Dear colleague,

Two parallel steps of the same sign on a stressed film attract each other with a force that falls as the inverse of their separation. I derive this for you from linear elasticity: I find the load that a step puts on the solid, solve for the response, and sum the energy. I then put in numbers for a model of strained Si on relaxed SiGe.

## Premises and conventions

The axis $z$ points out of the solid, $y$ runs along the steps and $x$ across them. Tensile stress is positive. Energies and forces are per unit length along $y$.

1. **The solid.** Film and substrate are linearly elastic and isotropic, with the same Young's modulus $E$ and Poisson's ratio $\nu$. The substrate fills $z<-t$. The film fills $-t<z<h(x)$, where the height $h$ has zero mean and stays above $-t$. The interface is flat and coherent.

2. **The stress.** The substrate imposes a misfit strain $\varepsilon_m$ on the film along both $x$ and $y$. When the surface is flat, the substrate is unstressed and the film has $\sigma_{zz}=0$ and $\sigma_{xx}=\sigma_{yy}=\sigma$. Hooke's law, $E\varepsilon_m=\sigma-\nu\sigma$, then gives the stress and the energy density of the flat film:
$$\sigma=\frac{E\varepsilon_m}{1-\nu},\qquad w_0=\sigma\varepsilon_m. \tag{1}$$

3. **The surface.** It is free of traction and carries no surface stress. The formation energies of terraces and steps are taken as independent of the step positions, so the interaction is the change in elastic energy at a fixed amount of film material.

4. **The steps.** They are straight. A step of height $b_j$ centred at $x_j$ adds $b_j\,\rho(x-x_j)$ to the slope $h'(x)$, with
$$\rho(x)=\frac{1}{\pi}\,\frac{a}{x^2+a^2},\qquad \int_{-\infty}^{\infty}\rho(x)\,e^{-ikx}\,dx=e^{-|k|a}. \tag{2}$$
The length $a$ is the half-width of the step, and a step with $b_j>0$ rises toward $+x$. The slope is small, $|b_j|\ll a$, and I keep the energy through second order in the step heights.

5. **The cell.** The surface repeats along $x$ with a period $\Lambda$, which I send to infinity at the end. The step heights in one period therefore add to zero. The displacement caused by the steps has the same period, lies in the $xz$ plane and is independent of $y$ (plane strain). Its strain vanishes deep in the substrate.

## A step acts as a line force

Take as the reference state a film that has the stepped outline but the uniform strain of the flat film, on an unstrained substrate. Let $\mathbf u$ be the displacement from this state, $e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ its strain, and $s_{ij}$ the stress that Hooke's law assigns to $e_{ij}$. Repeated Cartesian indexes are summed.

The energy density is quadratic in the total elastic strain, so in the film it is
$$w=w_0+\sigma e_{xx}+\tfrac12 s_{ij}e_{ij}. \tag{3}$$
The middle term is the reference stress contracted with the added strain. It has no $yy$ part because $e_{yy}=0$, and no $zz$ part because the reference stress has no such component. In the substrate the reference stress is zero and the density is $\tfrac12 s_{ij}e_{ij}$. Since $h$ has zero mean, the film has the cross-section $\Lambda t$ in one period, and the energy of a period is
$$W=w_0\Lambda t+\sigma\int_{\rm film}\partial_xu_x\,dA+\frac12\int_{\rm solid}s_{ij}e_{ij}\,dA. \tag{4}$$

The divergence theorem turns the first integral into the integral of $u_xn_x$ around the outline of the film, where $\mathbf n$ is the outward normal. The two ends of the period cancel each other. The flat interface has $n_x=0$ and contributes nothing. On the top surface an element of arc $dl$ has $n_x\,dl=-h'\,dx$. Hence
$$\sigma\int_{\rm film}\partial_xu_x\,dA=-\int_0^\Lambda \sigma h'(x)\,u_x\big(x,h(x)\big)\,dx. \tag{5}$$

This is the potential energy of a tangential load on the surface. The load is of first order in the step heights, and so is the displacement that it drives. The right side of (5) and the last term of (4) are therefore of second order. Evaluating $u_x$ at $z=0$ instead of $z=h$, and taking the last integral over $z<0$, changes each of them at third order, which premise 4 drops. The excess energy $\Delta W=W-w_0\Lambda t$ becomes
$$\Delta W=-\int_0^\Lambda f(x)\,u_x(x,0)\,dx+\frac12\int_{z<0}s_{ij}e_{ij}\,dA,\qquad f(x)=\sigma h'(x). \tag{6}$$

You can thus replace the stepped film by a flat, homogeneous half-space loaded along $x$ by the traction $f$. Because $\rho$ has unit integral, a step of height $b$ carries a line force $\sigma b$. In a film under tension this force points toward the upper terrace. The thickness $t$ has dropped out of (6), because the interface contributes nothing to (5) and the elastic constants are the same on both sides of it.

## The energy at equilibrium

Mechanical equilibrium is the minimum of (6) with respect to $\mathbf u$. Varying $\mathbf u$ and integrating by parts gives
$$\partial_js_{ij}=0\quad(z<0),\qquad s_{xz}(x,0)=f(x),\qquad s_{zz}(x,0)=0. \tag{7}$$

To find the value of the minimum, write $P=\int_0^\Lambda f\,u_x(x,0)\,dx$ and let $Q$ be the last term of (6), both for the equilibrium displacement. Multiplying that displacement by a number $\lambda$ gives the energy $-\lambda P+\lambda^2Q$. This must be stationary at $\lambda=1$, so $Q=P/2$, and
$$\Delta W=-\frac12\int_0^\Lambda f(x)\,u_x(x,0)\,dx. \tag{8}$$
What remains is to find the surface displacement for a given load.

## Response of the half-space

Consider one harmonic, $f=p\cos kx$ with $k>0$. The equilibrium equations in (7) are satisfied by stresses derived from an Airy function $\chi$,
$$s_{xx}=\partial_z^2\chi,\qquad s_{zz}=\partial_x^2\chi,\qquad s_{xz}=-\partial_x\partial_z\chi .$$
In a homogeneous isotropic solid without body forces, the strains are compatible when $\nabla^4\chi=0$. The solution that varies as $\sin kx$ and decays for $z\to-\infty$ is
$$\chi=(c_1+c_2z)\,e^{kz}\sin kx .$$
At the surface it gives $s_{zz}=-k^2c_1\sin kx$ and $s_{xz}=-k(kc_1+c_2)\cos kx$. The boundary conditions in (7) then require $c_1=0$ and $c_2=-p/k$, and differentiation yields
$$\begin{aligned}
s_{xx}&=-p\,(2+kz)\,e^{kz}\sin kx,\\
s_{zz}&=p\,kz\,e^{kz}\sin kx,\\
s_{xz}&=p\,(1+kz)\,e^{kz}\cos kx .
\end{aligned} \tag{9}$$

In plane strain the condition $e_{yy}=0$ fixes $s_{yy}=\nu(s_{xx}+s_{zz})$, and Hooke's law takes the form
$$\begin{aligned}
e_{xx}&=\frac{1+\nu}{E}\big[(1-\nu)s_{xx}-\nu s_{zz}\big],\\
e_{zz}&=\frac{1+\nu}{E}\big[(1-\nu)s_{zz}-\nu s_{xx}\big],\\
e_{xz}&=\frac{1+\nu}{E}\,s_{xz}.
\end{aligned} \tag{10}$$
Insert (9), and integrate the first line over $x$ and the second over $z$:
$$\begin{aligned}
u_x&=\frac{(1+\nu)\,p}{Ek}\,\big[2(1-\nu)+kz\big]\,e^{kz}\cos kx,\\
u_z&=\frac{(1+\nu)\,p}{Ek}\,\big[kz-(1-2\nu)\big]\,e^{kz}\sin kx .
\end{aligned} \tag{11}$$
These displacements give $\partial_zu_x+\partial_xu_z=2(1+\nu)s_{xz}/E$, so they satisfy the third line of (10) as well. The freedom left in the integration is a rigid translation. It does no work, because $f=\sigma h'$ has zero mean.

At the surface, (11) reduces to
$$u_x(x,0)=\frac{\kappa}{k}\,p\cos kx,\qquad \kappa=\frac{2(1-\nu^2)}{E}. \tag{12}$$
The half-space is unchanged by a shift along $x$, so the same factor $\kappa/k$ holds for a harmonic of any phase.

## Summing over the steps

Expand the load as $f=\sum_nf_ne^{ik_nx}$ with $k_n=2\pi n/\Lambda$; the coefficient $f_0$ vanishes. By (12) and superposition, the surface displacement has the coefficients $\kappa f_n/|k_n|$. Parseval's theorem applied to (8) gives
$$\Delta W=-\Lambda\kappa\sum_{n=1}^{\infty}\frac{|f_n|^2}{k_n}, \tag{13}$$
where I have combined the equal terms $n$ and $-n$.

For steps at positions $x_j$ in one period, repeated in all the others, the transform in (2) gives
$$f_n=\frac{\sigma}{\Lambda}\,e^{-|k_n|a}\sum_jb_j\,e^{-ik_nx_j}.$$
Put $q=e^{-4\pi a/\Lambda}$ and $\theta_{ij}=2\pi(x_i-x_j)/\Lambda$, where $i$ and $j$ now label steps. Equation (13) becomes
$$\Delta W=-\frac{\kappa\sigma^2}{2\pi}\sum_{i,j}b_ib_j\sum_{n=1}^{\infty}\frac{q^n\cos n\theta_{ij}}{n}. \tag{14}$$

Since $q<1$, the inner series converges. It is the real part of the power series of $-\ln(1-qe^{i\theta})$:
$$\sum_{n=1}^{\infty}\frac{q^n\cos n\theta}{n}=-\frac12\ln\big(1-2q\cos\theta+q^2\big).$$
The logarithm thus comes from the factor $1/k$ in the response (12). For $\theta=2\pi x/\Lambda$ its argument can be written as
$$(1-q)^2+4q\sin^2\frac{\theta}{2}=4q\left[\sinh^2\frac{2\pi a}{\Lambda}+\sin^2\frac{\pi x}{\Lambda}\right].$$

The heights add to zero, so $\sum_{i,j}b_ib_j=0$, and a constant added to the logarithm leaves (14) unchanged. I use this to divide the argument by its value at $x=0$. The terms with $i=j$ then vanish, and each pair of different steps occurs twice:
$$\Delta W=\frac{\kappa\sigma^2}{2\pi}\sum_{i<j}b_ib_j\,g(x_i-x_j),\qquad g(x)=\ln\left[1+\frac{\sin^2(\pi x/\Lambda)}{\sinh^2(2\pi a/\Lambda)}\right]. \tag{15}$$

## Two like-signed steps

Place two steps of height $b>0$ at $x_1=-L/2$ and $x_2=L/2$, so that step 1 is the lower and step 2 the upper one. Close the period with a step of height $-2b$ fixed at $x=\Lambda/2$. The slope is even in $x$, so the profile with $h(0)=0$ is odd and has zero mean for every $L$. Changing $L$ therefore conserves the film material, as premise 3 demands. The profile is a staircase with the levels $-b$, $0$ and $b$, averaged with the positive weight $\rho$, so any thickness $t>b$ meets premise 1.

The closing step lies at the distances $(\Lambda-L)/2$ and $(\Lambda+L)/2$ from the two others. For both distances the squared sine in $g$ equals $\cos^2(\pi L/2\Lambda)$. Equation (15) gives
$$\Delta W(L)=\frac A2\left[g(L)-4g\!\left(\frac{\Lambda-L}{2}\right)\right],\qquad A=\frac{\kappa\sigma^2b^2}{\pi}. \tag{16}$$

I define the interaction energy $U(L)$ as the limit of $\Delta W(L)-\Delta W(0)$ for $\Lambda\to\infty$ at fixed $L$ and $a$. The closing step contributes to this difference
$$-2A\,\ln\frac{\sinh^2(2\pi a/\Lambda)+\cos^2(\pi L/2\Lambda)}{\sinh^2(2\pi a/\Lambda)+1},$$
which tends to zero. In $g(L)$ the ratio of the squared sine to the squared hyperbolic sine tends to $L^2/4a^2$, and $g(0)=0$. Therefore
$$U(L)=\frac A2\ln\left(1+\frac{L^2}{4a^2}\right)=A\ln\frac{L}{2a}+\frac A2\ln\left(1+\frac{4a^2}{L^2}\right). \tag{17}$$

The last term is positive and at most $2Aa^2/L^2$, because $\ln(1+\xi)\le\xi$. For $L\gg a$ we arrive at the result:
$$\boxed{\,U(L)=\frac{2(1-\nu^2)}{\pi E}\,(\sigma b)^2\,\ln\frac{L}{2a}\,} \tag{18}$$
The step width enters (18) through an additive constant, and the coefficient of $\ln L$ is independent of it. The force conjugate to the separation is
$$F=-\frac{dU}{dL}=-\frac{AL}{L^2+4a^2}\;\simeq\;-\frac{2(1-\nu^2)}{\pi E}\,\frac{(\sigma b)^2}{L}\qquad(L\gg a). \tag{19}$$
It is negative, so the steps attract, and its size falls as $1/L$. Equation (18) holds under premises 1 to 5 with $b\ll a\ll L$, for a pair that is far from all other steps.

Three consequences follow for your samples, as far as they meet these premises. First, $A$ contains $\sigma^2$, so tensile and compressive films give the same attraction at equal $|\sigma|$. In terms of the misfit, (1) gives
$$A=\frac{2E}{\pi}\,\frac{1+\nu}{1-\nu}\,\varepsilon_m^2b^2. \tag{20}$$
Second, the attraction is independent of the film thickness, even for $L>t$, since $t$ is absent from (6). Third, the sign depends on the product of the heights. For a period containing one step $b$ and one step $-b$, equation (15) gives $\Delta W=-\tfrac12Ag(L)$, which tends to $-U(L)$, so steps of opposite sign repel.

## The same force from the chemical potential

A step moves by gaining or losing material, and this gives you a second route to (19). By Eshelby's theorem for a traction-free surface in mechanical equilibrium, adding a coherent layer of thickness $\delta h(x)$ changes the elastic energy by $\int w\,\delta h\,dx$, where $w$ is the energy density at the surface. To first order in the step heights, (3) gives $w=w_0+\sigma e_{xx}$.

Differentiating the surface displacement multiplies its Fourier coefficients by $ik_n$. For $\Lambda\to\infty$ the sum becomes an integral, and a step of height $b$ at the origin produces the surface strain
$$e_{xx}(x,0)=-\frac{\kappa\sigma b}{\pi}\int_0^\infty e^{-ka}\sin kx\,dk=-\frac{\kappa\sigma b}{\pi}\,\frac{x}{x^2+a^2}. \tag{21}$$
The product $\sigma e_{xx}$ is negative for $x>0$ and positive for $x<0$. A step thus lowers the energy density on its upper terrace and raises it on its lower terrace.

Shifting step $j$ by $dx_j$ changes the height by $\delta h=-b\,\rho(x-x_j)\,dx_j$. The energy changes by $-b\,\bar w_j\,dx_j$, where $\bar w_j$ is the average of $w$ with the weight $\rho(x-x_j)$. The step's own strain is odd about its centre and drops out of this average, and the strain of the closing step vanishes as $\Lambda\to\infty$. For the strain of the partner, the averaging supplies a second factor $e^{-ka}$ in the integral of (21), which replaces $a$ by $2a$. Step 2 lies on the upper terrace of step 1, and step 1 on the lower terrace of step 2, so
$$\bar w_1=w_0+\frac Ab\,\frac{L}{L^2+4a^2},\qquad \bar w_2=w_0-\frac Ab\,\frac{L}{L^2+4a^2}. \tag{22}$$
With $dx_2=-dx_1=dL/2$ the terms in $w_0$ cancel, leaving
$$\frac{dU}{dL}=\frac b2\,(\bar w_1-\bar w_2)=\frac{AL}{L^2+4a^2},$$
in agreement with (19).

If $\Omega$ is the volume per atom, the elastic part of the chemical potential of an atom at step $j$ is $\mu_j=\Omega\bar w_j$. Hence
$$\mu_1-\mu_2=\frac{2\Omega}{b}\,|F|>0. \tag{23}$$
Moving atoms from the lower step to the upper one lowers the energy. The lower step then retreats toward $+x$ and the upper step advances toward $-x$, and both motions shorten $L$.

## Strained Si on relaxed SiGe

For Si I take the compiled values (Oses 2018) $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. I define the isotropic solid of premise 1 by their Voigt averages, the bulk and shear moduli
$$B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$
from which
$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)}.$$
This gives $E$ = 166 GPa and $\nu$ = 0.218. The model assigns the same constants to the SiGe substrate.

The other parameters are assumed: a tensile misfit $\varepsilon_m$ = 0.01, a step height $b$ = 0.3 nm, a half-width $a$ = 1 nm and an atomic volume $\Omega$ = 0.02 nm³. The numbers that follow are those of this model. The largest slope of a single step is $b/\pi a$ = 0.095.

By (1) the film stress is $\sigma$ = 2.12 GPa, so each step carries a line force $\sigma b$ = 0.636 N/m. The coefficient of the logarithm is $A$ = 1.48 × 10⁻¹² J/m, or 9.22 meV per nanometre of step length. Equations (19) and (23) give the following values at two separations.

| Separation $L$ (nm) | Attractive force per length (N/m) | $\mu_1-\mu_2$ (meV) |
|---|---|---|
| 50 | 2.95 × 10⁻⁵ | 0.0246 |
| 10 | 1.42 × 10⁻⁴ | 0.118 |

If you let the pair close from 50 nm to 10 nm, equation (17) gives a released elastic energy of 14.7 meV per nanometre of step length. The logarithmic law (18) gives 14.8 meV per nanometre, and it assigns this same energy to every reduction of the separation by a factor of 5.0 within its range $L\gg a$.

The attractive force $|F|$ of (19) is plotted against $L$ for this model, with $a$ = 1 nm and, at the same $A$, for steps three times as wide. Each curve peaks at twice its own half-width and then approaches the same line $A/L$, so the step width matters only at small separations. For $a$ = 1 nm the inverse law exceeds the full force by 4.0% at $L$ = 10 nm, and by less farther out.

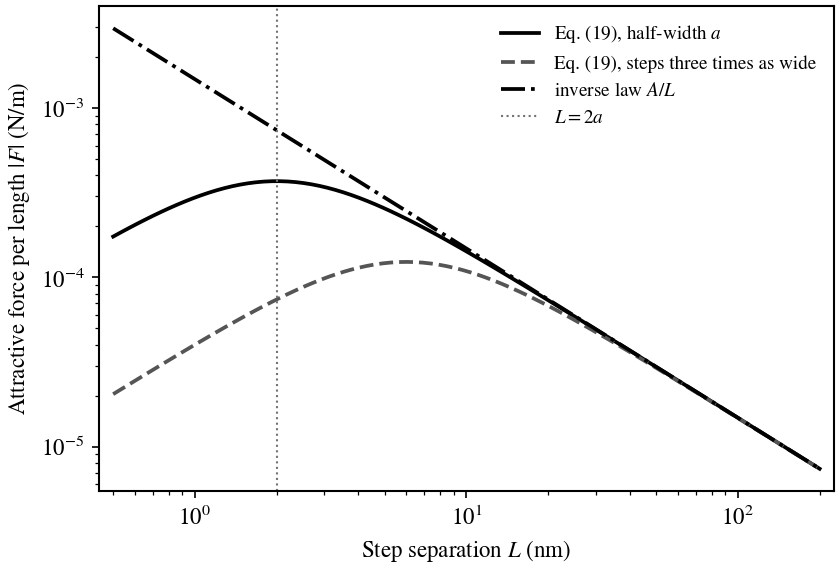

